# Reading a lost angular label and a cage stiffness from eight levels

A dopant ion sits in an oversized cage of a model memory oxide. Its assumed mass is 30 amu, and its assumed potential is isotropic and purely quartic, $V(r)=\lambda r^4$, with energy zero at the cage centre. A radial solver lists the lowest eight levels of one angular channel, with none missing. The label $l$ and the stiffness $\lambda$ have been lost; $l$ is known to be 0, 1, 2 or 3.

The following values are made for this exercise and rounded to one decimal, so each may be off by at most 0.05 meV.

| $k$ | $E_k$ (meV) |
|---|---|
| 0 | 12.8 |
| 1 | 28.9 |
| 2 | 47.5 |
| 3 | 68.1 |
| 4 | 90.4 |
| 5 | 114.1 |
| 6 | 139.1 |
| 7 | 165.3 |

## 1. Remove the units

Write the radial wavefunction as $u(r)/r$ and set $r=bx$, with $b^6=\hbar^2/(2m\lambda)$ and $\varepsilon=\hbar^2/(2mb^2)$. Then $E=\varepsilon e$, where $e$ is an eigenvalue of the case $M=2$ of

$$-u''+\left[x^{2M}+\frac{l(l+1)}{x^2}\right]u=e\,u .$$

**Predict:** which unknown survives in the ratios $E_j/E_k$?

Only $l$. The stiffness enters through the common factor $\varepsilon$, and eliminating $b$ gives

$$\lambda=\varepsilon^3\left(\frac{2m}{\hbar^2}\right)^2 .$$

So find $l$ from ratios first, and $\lambda$ from the scale afterwards.

## 2. Rotate the equation

Take $M>1$, $l\ge0$ and $\omega=e^{i\pi/(M+1)}$. Let $y(x,e)$ be the solution that decays at large positive $x$, normalised by

$$y\sim x^{-M/2}\exp\left[-\frac{x^{M+1}}{M+1}\right].$$

Because $\omega^{2M+2}=1$, the functions

$$y_{\pm1}(x,e)=\omega^{\pm1/2}\,y(\omega^{\mp1}x,\omega^{\pm2}e)$$

solve the original equation too. This is Symanzik rotation.

**Predict:** how do $y_1$ and $y_{-1}$ behave at large positive $x$?

The rotation turns $x^{M+1}$ into $-x^{M+1}$, so both grow. Their prefactors are $\omega^{\pm(M+1)/2}=\pm i$. The growing parts cancel in the sum, which must therefore be a multiple of the decaying solution:

$$T(e)\,y=y_{-1}+y_1 .$$

Now let $\psi\sim x^{l+1}$ be the solution regular at the origin, and define $D(e)=y\psi'-y'\psi$. Its zeros are the eigenvalues $e_j$. Since $\psi(\omega^{\mp1}x,\omega^{\pm2}e)=\omega^{\mp(l+1)}\psi(x,e)$, taking the Wronskian of the sum with $\psi$ gives

$$T(e)D(e)=\omega^{-(l+1/2)}D(\omega^{-2}e)+\omega^{l+1/2}D(\omega^2e).$$

At $e=e_k$ the left side vanishes. For $M>1$ the entire function $D$ has order $(M+1)/(2M)<1$, so Hadamard's theorem gives $D(e)=D(0)\prod_j(1-e/e_j)$. Hence

$$\prod_{j=0}^{\infty}\frac{e_j-\omega^2e_k}{e_j-\omega^{-2}e_k}=-\omega^{-(2l+1)} .$$

These are the Bethe equations of the potential.

## 3. Turn the product into a sum of angles

For $M=2$, $\omega^2=-\tfrac12+is$ with $s=\sqrt3/2$. Each factor is a pure phase $e^{-2i\varphi}$, where

$$\varphi(\rho)=\arctan\frac{s}{\rho+\frac12},\qquad \rho=\frac{e_j}{e_k}=\frac{E_j}{E_k}.$$

The product then says

$$\sum_{j=0}^{\infty}\varphi\!\left(\frac{E_j}{E_k}\right)=\left(n_k+\tfrac12\right)\pi+\left(l+\tfrac12\right)\frac{\pi}{3}$$

with an integer $n_k$.

**Predict:** what is $n_k$?

The large-energy levels settle it. Langer's WKB condition is

$$\int\sqrt{e-x^4-\frac{(l+\frac12)^2}{x^2}}\;dx=\left(k+\tfrac12\right)\pi$$

between the turning points. At large $e$ the centrifugal term acts near the origin and lowers the integral by $(l+\frac12)\pi/2$. With $K=\int_0^1\sqrt{1-z^4}\,dz$, this leaves

$$K e_k^{3/4}\simeq\pi(k+\nu),\qquad \nu=\frac l2+\frac34 .$$

Put this law into the angle sum and replace the sum over $j$ by an integral from $j=-\frac12$. Two ingredients are needed:

- Integration by parts gives
$$\int_0^\infty\varphi(\tau^{4/3})\,d\tau=\int_0^\infty\frac{s\rho^{3/4}}{\rho^2+\rho+1}\,d\rho=\pi .$$
- The integral starts at $j+\nu=\frac l2+\frac14$ instead of zero, which removes $(\frac l2+\frac14)\varphi(0)$, with $\varphi(0)=\pi/3$.

The sum tends to $\pi(k+\nu)-(\frac l2+\frac14)\frac\pi3$, which equals $(k+\frac12)\pi+(l+\frac12)\frac\pi3$. So $n_k=k$ at large $k$, and the Bethe equations agree with Langer's law there.

For low $k$, note that every angle grows with $E_k$, so the integers $n_k$ increase strictly, and $n_k\le k$. For $l=0$ the sum is positive, which requires $n_0>-\frac23$. Thus $n_0\ge0$ and $n_k=k$ throughout. Raising $l$ continuously moves the levels continuously without crossings within the channel, so an integer cannot jump. The result $n_k=k$ holds for every $l\ge0$.

The lowest level now gives a formula for the lost label:

$$l=\frac3\pi\sum_{j=0}^{\infty}\varphi\!\left(\frac{E_j}{E_0}\right)-2 .$$

## 4. Supply the unlisted levels

The list ends at $j=7$, but the sum does not. Continue it with the large-energy law, anchored at $E_7$. Replacing the remaining sum by an integral from $j=\frac{15}{2}$, define

$$X=\nu+\frac{15}{2},\qquad q=\frac{E_0}{E_7}\left(\frac{\nu+7}{X}\right)^{4/3}.$$

With $j+\nu=Xt^{-3}$, the tail becomes

$$3X\int_0^1\arctan\!\left(\frac{sqt^4}{1+qt^4/2}\right)\frac{dt}{t^4}\simeq 3sX\left(q-\frac{q^2}{10}\right)\equiv\mathcal T .$$

The right side keeps the expansion through $q^2$.

**Predict:** the tail contains $\nu$, and hence the unknown $l$. How can you proceed?

Try each allowed label in the tail, compute the output

$$L=\frac3\pi\left[\sum_{j=0}^{7}\varphi\!\left(\frac{E_j}{E_0}\right)+\mathcal T\right]-2,$$

and ask whether the output returns the trial label.

| trial $l$ | output $L$ | $L-l$ | rounding bound on $L$ |
|---|---|---|---|
| 0 | 0.904 | 0.904 | 0.010 |
| 1 | 0.999 | -0.001 | 0.010 |
| 2 | 1.094 | -0.906 | 0.011 |
| 3 | 1.190 | -1.810 | 0.011 |

Among the four trials, $l=1$ is the one whose mismatch lies within its rounding bound. The last column is derived next.

The output $L$ is plotted against the trial label $l$, treated as continuous in the tail, with the eight listed energies held fixed; the points mark the four allowed labels. Across the whole range the output rises only from 0.904 to 1.19, so it meets the steeper line $L=l$ once, very close to $l=1$.

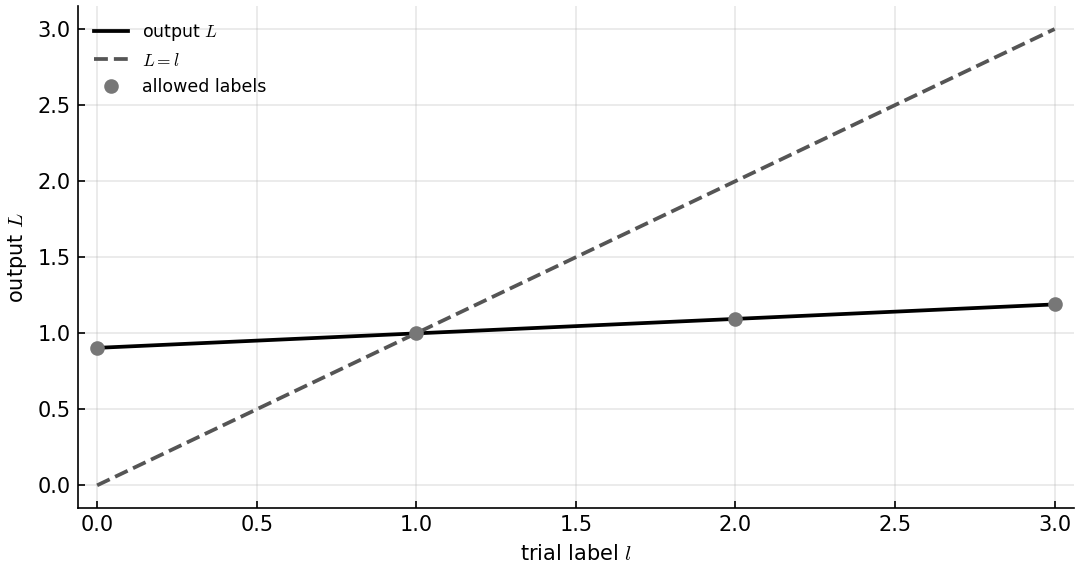

## 5. Carry the rounding into the label

Differentiating the angle gives

$$\rho\frac{d\varphi}{d\rho}=-g(\rho),\qquad g(\rho)=\frac{s\rho}{\rho^2+\rho+1}.$$

Likewise $q\,d\mathcal T/dq=\mathcal T'$, with $\mathcal T'=3sX(q-q^2/5)$. Write $g_j=g(E_j/E_0)$. To first order, at a fixed trial label,

$$\delta L=-\frac3\pi\left[\sum_{j=1}^{7}g_j\left(\frac{\delta E_j}{E_j}-\frac{\delta E_0}{E_0}\right)+\mathcal T'\left(\frac{\delta E_7}{E_7}-\frac{\delta E_0}{E_0}\right)\right].$$

**Predict:** which signs of the rounding errors do the most harm?

An error in $E_0$ opposed to all the others. If each error is at most $\eta$ in size, then

$$|\delta L|\le\frac{3\eta}{\pi}\left[\frac{\sum_{j=1}^7g_j+\mathcal T'}{E_0}+\sum_{j=1}^{7}\frac{g_j}{E_j}+\frac{\mathcal T'}{E_7}\right].$$

This supplies the bounds in the table. The approximate tail adds a shift of its own. Computed with the unrounded model levels of the next section, it is 0.0016 for $l=1$.

## 6. Find the stiffness

With $l=1$ known, the dimensionless levels $e_k$ follow from a matrix. Use normalised oscillator functions proportional to $x^2e^{-ax^2/2}L_n^{(3/2)}(ax^2)$, with $a=3$ and $n=0,1,\dots$, where $L_n^{(3/2)}$ are Laguerre polynomials. Put $o_n=\sqrt{(n+1)(n+\frac52)}$. On and above the diagonal of the symmetric matrix, all elements are zero except possibly

$$H_{nn}=a\left(2n+\tfrac52\right)+\frac{6n^2+15n+\frac{35}{4}}{a^2},$$

$$H_{n,n+1}=o_n\left(a-\frac{4n+7}{a^2}\right),\qquad H_{n,n+2}=\frac{o_no_{n+1}}{a^2}.$$

Diagonalising the first 80 rows and columns gives, for example, $e_0=$ 7.1084 and $e_7=$ 91.703.

**Predict:** one scale must serve eight levels. How would you choose it?

Minimise $\sum_k(E_k-\varepsilon e_k)^2$. Setting the derivative with respect to $\varepsilon$ to zero gives

$$\varepsilon=\frac{\sum_kE_ke_k}{\sum_ke_k^2},\qquad |\delta\varepsilon|\le\eta\,\frac{\sum_ke_k}{\sum_ke_k^2}.$$

The bound is reached when all eight errors have size $\eta$ and the same sign. The data yield $\varepsilon=$ 1.8027 meV, with a bound of 7.9 × 10⁻⁴ meV.

Since $\lambda\propto\varepsilon^3$ at fixed mass, the relative error triples:

$$\left|\frac{\delta\lambda}{\lambda}\right|\le3\left|\frac{\delta\varepsilon}{\varepsilon}\right|.$$

The inferred stiffness is 1.207 eV/Å⁴, with a first-order rounding bound of 0.0016 eV/Å⁴. It belongs to the model with the assumed mass.

As a check on both inferred parameters, every fitted level $\varepsilon e_k$ lies within the rounding half-width of its listed value. The largest discrepancy is 0.035 meV.

## 7. Two last predictions

**Suppose every energy is multiplied by $1+\gamma$. What happens to $l$ and $\lambda$?**

The ratios $E_j/E_0$ stay the same, so the output $L$ does not move. The scale $\varepsilon$ gains the factor $1+\gamma$, and $\lambda$ gains $(1+\gamma)^3$. A small calibration error leaves the label intact and enters the stiffness threefold.

**Suppose instead the assumed mass is multiplied by $1+\mu$. What changes?**

The label and $\varepsilon$ come from the energies without using the mass, so they stay fixed. The relation $\lambda=\varepsilon^3(2m/\hbar^2)^2$ multiplies the stiffness by $(1+\mu)^2$. To first order, a relative mass error enters twofold.